\section*{Growth without interlayer transport: coverages, width and mound profile}

I deposit atoms of one element on a flat crystal face of the same element. The substrate surface is layer 0, and the deposited layers are numbered $n=1,2,3,\dots$ upward. The coverage $\theta_n$ is the number of atoms in layer $n$ divided by the number of sites in a full layer, so $\theta_0=1$. The deposit $T$ is the number of arrived atoms per site, that is, the dose in monolayers (ML). My premises are:

\begin{enumerate}
\item The beam is uniform over the projected area. Every atom sticks and none evaporates.
\item All layers have the same number of sites. Each atom of layer $n$ covers one site of layer $n-1$, and there are no overhangs.
\item An atom that arrives on an exposed part of layer $n-1$ becomes part of layer $n$ and stays in layer $n$. It may move within that layer.
\item The surface is so large that I can replace the fractions by their mean values and treat them as continuous.
\end{enumerate}

\subsection*{Problem 1. The rate equations}

Find the equations for $\theta_n(T)$ and show that they account for every deposited atom.

\textbf{Solution.} The covered part of layer $n-1$ is $\theta_n$, so its exposed part is $\theta_{n-1}-\theta_n$. Of a small dose $dT$, the share $(\theta_{n-1}-\theta_n)\,dT$ arrives there, and by premise 3 all of it goes into layer $n$. No other atoms enter or leave that layer. Hence
\begin{equation}
\frac{d\theta_n}{dT}=\theta_{n-1}-\theta_n,\qquad \theta_0=1,\qquad \theta_n(0)=0\quad(n\ge 1).
\label{eq:rate}
\end{equation}

To count the atoms I add the first $N$ equations. The right-hand sides telescope, and integration gives
\begin{equation}
\sum_{n=1}^{N}\theta_n=T-\int_0^T\theta_N(t)\,dt .
\label{eq:partial}
\end{equation}
Since $\theta_n\ge 0$, equation \eqref{eq:rate} implies $d\theta_n/dT\le\theta_{n-1}$. Starting from $\theta_0=1$ and integrating $N$ times, I get $\theta_N\le T^N/N!$. The integral in \eqref{eq:partial} is therefore at most $T^{N+1}/(N+1)!$, which tends to zero as $N\to\infty$ at fixed $T$. What remains is
\begin{equation}
\sum_{n=1}^{\infty}\theta_n=T ,
\label{eq:count}
\end{equation}
so every deposited atom is found in some layer.

\subsection*{Problem 2. The coverage of each layer}

Solve \eqref{eq:rate} for every $n$.

\textbf{Solution.} I work with the unfilled fraction and take out its exponential decay by setting $v_n=e^{T}(1-\theta_n)$. Then
\begin{equation}
\frac{dv_n}{dT}=e^{T}(1-\theta_n)-e^{T}(\theta_{n-1}-\theta_n)=e^{T}(1-\theta_{n-1})=v_{n-1},
\end{equation}
with $v_0=0$ and $v_n(0)=1$ for $n\ge1$. The first layer has $dv_1/dT=0$, so $v_1=1$. Suppose that $v_{n-1}=\sum_{k=0}^{n-2}T^k/k!$, which holds for $n=2$. One integration gives
\begin{equation}
v_n=1+\sum_{k=0}^{n-2}\frac{T^{k+1}}{(k+1)!}=\sum_{k=0}^{n-1}\frac{T^k}{k!},
\end{equation}
which is the same form with $n$ raised by one. By induction it holds for all $n\ge1$. Going back to the coverage, I find
\begin{equation}
\theta_n=1-e^{-T}\sum_{k=0}^{n-1}\frac{T^k}{k!}\qquad(n\ge1).
\label{eq:theta}
\end{equation}

\subsection*{Problem 3. The distribution of heights}

Let $h$ be the number of deposited atoms above a substrate site. Find the fraction $p_n$ of the surface with $h=n$, and find the dose at which layer $n$ fills fastest.

\textbf{Solution.} The surface has height $n$ where layer $n$ is present and layer $n+1$ is absent. In the difference of the two coverages all terms of the sums cancel except the one with $k=n$:
\begin{equation}
p_n=\theta_n-\theta_{n+1}=e^{-T}\frac{T^n}{n!}\qquad(n\ge0).
\label{eq:poisson}
\end{equation}
This is a Poisson distribution with parameter $T$.

Equation \eqref{eq:rate} now reads $d\theta_n/dT=p_{n-1}$. Differentiating this rate, I get
\begin{equation}
\frac{dp_{n-1}}{dT}=p_{n-1}\left(\frac{n-1}{T}-1\right).
\end{equation}
The bracket is positive for $T<n-1$ and negative for $T>n-1$. Layer $n$ therefore fills fastest at $T=n-1$, when the dose would just complete all the layers below it. Those layers still have vacancies at that dose if $n\ge2$, because the sum in \eqref{eq:theta} is positive.

The plot below shows the coverage $\theta_n$ from \eqref{eq:theta} against the dose $T$ for five of the layers. The higher layers start later and fill over a wider range of dose. Their curves overlap, so several layers are partly filled at the same time.

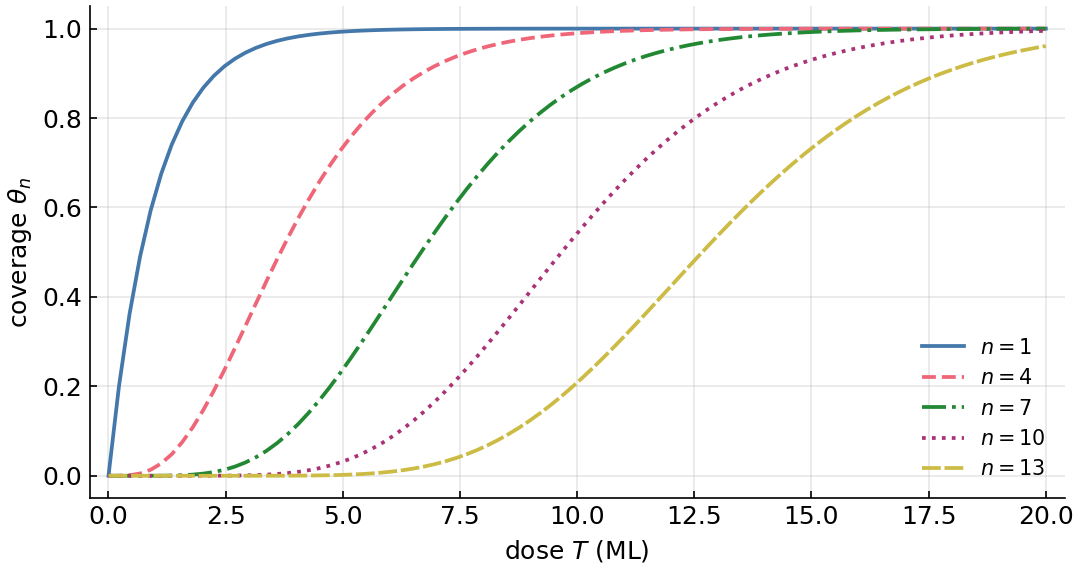

\subsection*{Problem 4. The rms width}

Find the mean height and the rms width $W$, defined by $W^2=\langle(h-\langle h\rangle)^2\rangle$ and measured in layers.

\textbf{Solution.} I use the generating function
\begin{equation}
G(s)=\sum_{n=0}^{\infty}p_n s^n=e^{-T}\sum_{n=0}^{\infty}\frac{(Ts)^n}{n!}=e^{T(s-1)} .
\label{eq:gen}
\end{equation}
Its derivatives at $s=1$ are $\langle h\rangle=G'(1)=T$ and $\langle h(h-1)\rangle=G''(1)=T^2$. Thus
\begin{equation}
W^2=\langle h(h-1)\rangle+\langle h\rangle-\langle h\rangle^2=T^2+T-T^2=T,
\qquad W=\sqrt{T}.
\label{eq:width}
\end{equation}
With a layer spacing $d$ the width as a length is $d\sqrt{T}$. Nothing in this step uses the lateral positions of the atoms. Motion within a layer can gather atoms into islands, and under premise 3 it leaves $W$ unchanged.

\subsection*{Problem 5. The same coverages as a mound}

Take a circular region of radius $R$ that exchanges no atoms with its surroundings. Motion within the layers gathers each layer into one disc, and all discs share the same centre. Find the disc radii $r_n$.

\textbf{Solution.} Layer $n$ covers the area $\pi r_n^2=\theta_n\pi R^2$, so
\begin{equation}
r_n=R\sqrt{\theta_n}.
\label{eq:mound}
\end{equation}
Because $\theta_n-\theta_{n+1}=p_n>0$ for $T>0$, each disc is smaller than the one below it, and the stack has no overhang. The terrace between the edges of discs $n$ and $n+1$ has the width $R(\sqrt{\theta_n}-\sqrt{\theta_{n+1}})$. This mound has the height distribution \eqref{eq:poisson} and therefore the rms width \eqref{eq:width}.

\subsection*{Problem 6. The specular diffracted beam}

Let the top atom of every site scatter once and with equal amplitude, and let $\phi$ be the phase difference between waves from neighbouring layers. I define the specular intensity $I$ as the squared modulus of the amplitude averaged over all sites, with the value $I_0$ for the flat surface. Find $I/I_0$ as a function of the dose.

\textbf{Solution.} The specular beam has no in-plane momentum transfer, so a lateral shift between layers adds no phase. A site of height $n$ contributes $e^{in\phi}$, and the average is the generating function \eqref{eq:gen} at $s=e^{i\phi}$:
\begin{equation}
\frac{I}{I_0}=\left|e^{T(e^{i\phi}-1)}\right|^2=e^{-2T(1-\cos\phi)} .
\label{eq:spec}
\end{equation}
The exponent is linear in $T$, so the intensity decays monotonically for every $\phi$ that is not a multiple of $2\pi$. There are no layer-by-layer oscillations. In antiphase, $\phi=\pi$, the ratio is $e^{-4T}$, which is 0.0183 after one monolayer.

For $T\ge\tfrac14$ the intensity has fallen to $1/e$ of $I_0$ at the phase
\begin{equation}
\phi_e=\arccos\left(1-\frac{1}{2T}\right).
\label{eq:phase}
\end{equation}

\subsection*{Problem 7. Silver on Ag(111)}

A dose of 10 ML of Ag is deposited on Ag(111) at 150 K. I assume that premises 1 to 4 hold for this film. Find its layer coverages, its width, and the amount of silver that would have to move down to make it flat.

\textbf{Solution.} The temperature does not appear in the formulas; it is the condition under which I assume that no atom changes its layer. The results below belong to this model film. Equations \eqref{eq:theta}, \eqref{eq:poisson} and \eqref{eq:mound} give:

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\theta_n$ & $p_n$ & $r_n/R$ \\
\hline
4 & 0.990 & 0.019 & 0.995 \\
7 & 0.870 & 0.090 & 0.933 \\
10 & 0.542 & 0.125 & 0.736 \\
11 & 0.417 & 0.114 & 0.646 \\
13 & 0.208 & 0.073 & 0.457 \\
16 & 0.049 & 0.022 & 0.221 \\
\hline
\end{tabular}
\end{center}

The bare substrate fraction is $p_0=e^{-T}$, or 45.4 sites in a million. From \eqref{eq:width} the rms width is
\begin{equation}
W=\sqrt{T}=3.16\ \text{layers}.
\end{equation}
With an assumed layer spacing of 0.24 nm this is 0.759 nm. The width lies between 3 and 4 layers, so the heights within one $W$ of the mean run from 7 to 13 layers. They make up 73.4 percent of the surface.

A flat film of the same dose would have $N=T$ complete layers. The atoms above layer $N$ amount to
\begin{equation}
X=\sum_{n>N}\theta_n=\sum_{h>N}(h-N)\,p_h ,
\end{equation}
because a site of height $h>N$ carries $h-N$ of them. From \eqref{eq:poisson} I have $h\,p_h=T\,p_{h-1}$. With $T=N$ the sum telescopes:
\begin{equation}
X=N\sum_{h>N}\left(p_{h-1}-p_h\right)=N\,p_N=e^{-N}\frac{N^{N+1}}{N!}.
\label{eq:excess}
\end{equation}
By \eqref{eq:count} the vacancies in layers 1 to $N$ have the same total, since $\sum_{n\le N}(1-\theta_n)=N-(T-X)=X$. For this film $X$ is 1.25 ML, or 12.5 percent of the deposit. Moving that amount of silver down into the vacancies would complete the $N$ layers and reduce $W$ to zero.

For the specular beam, \eqref{eq:phase} gives $\phi_e=18.2^\circ$. Between the in-phase and the antiphase condition $\cos\phi$ falls monotonically. After this dose the beam therefore keeps more than $1/e$ of its initial intensity for $0\le\phi<\phi_e$, and less for $\phi_e<\phi\le\pi$.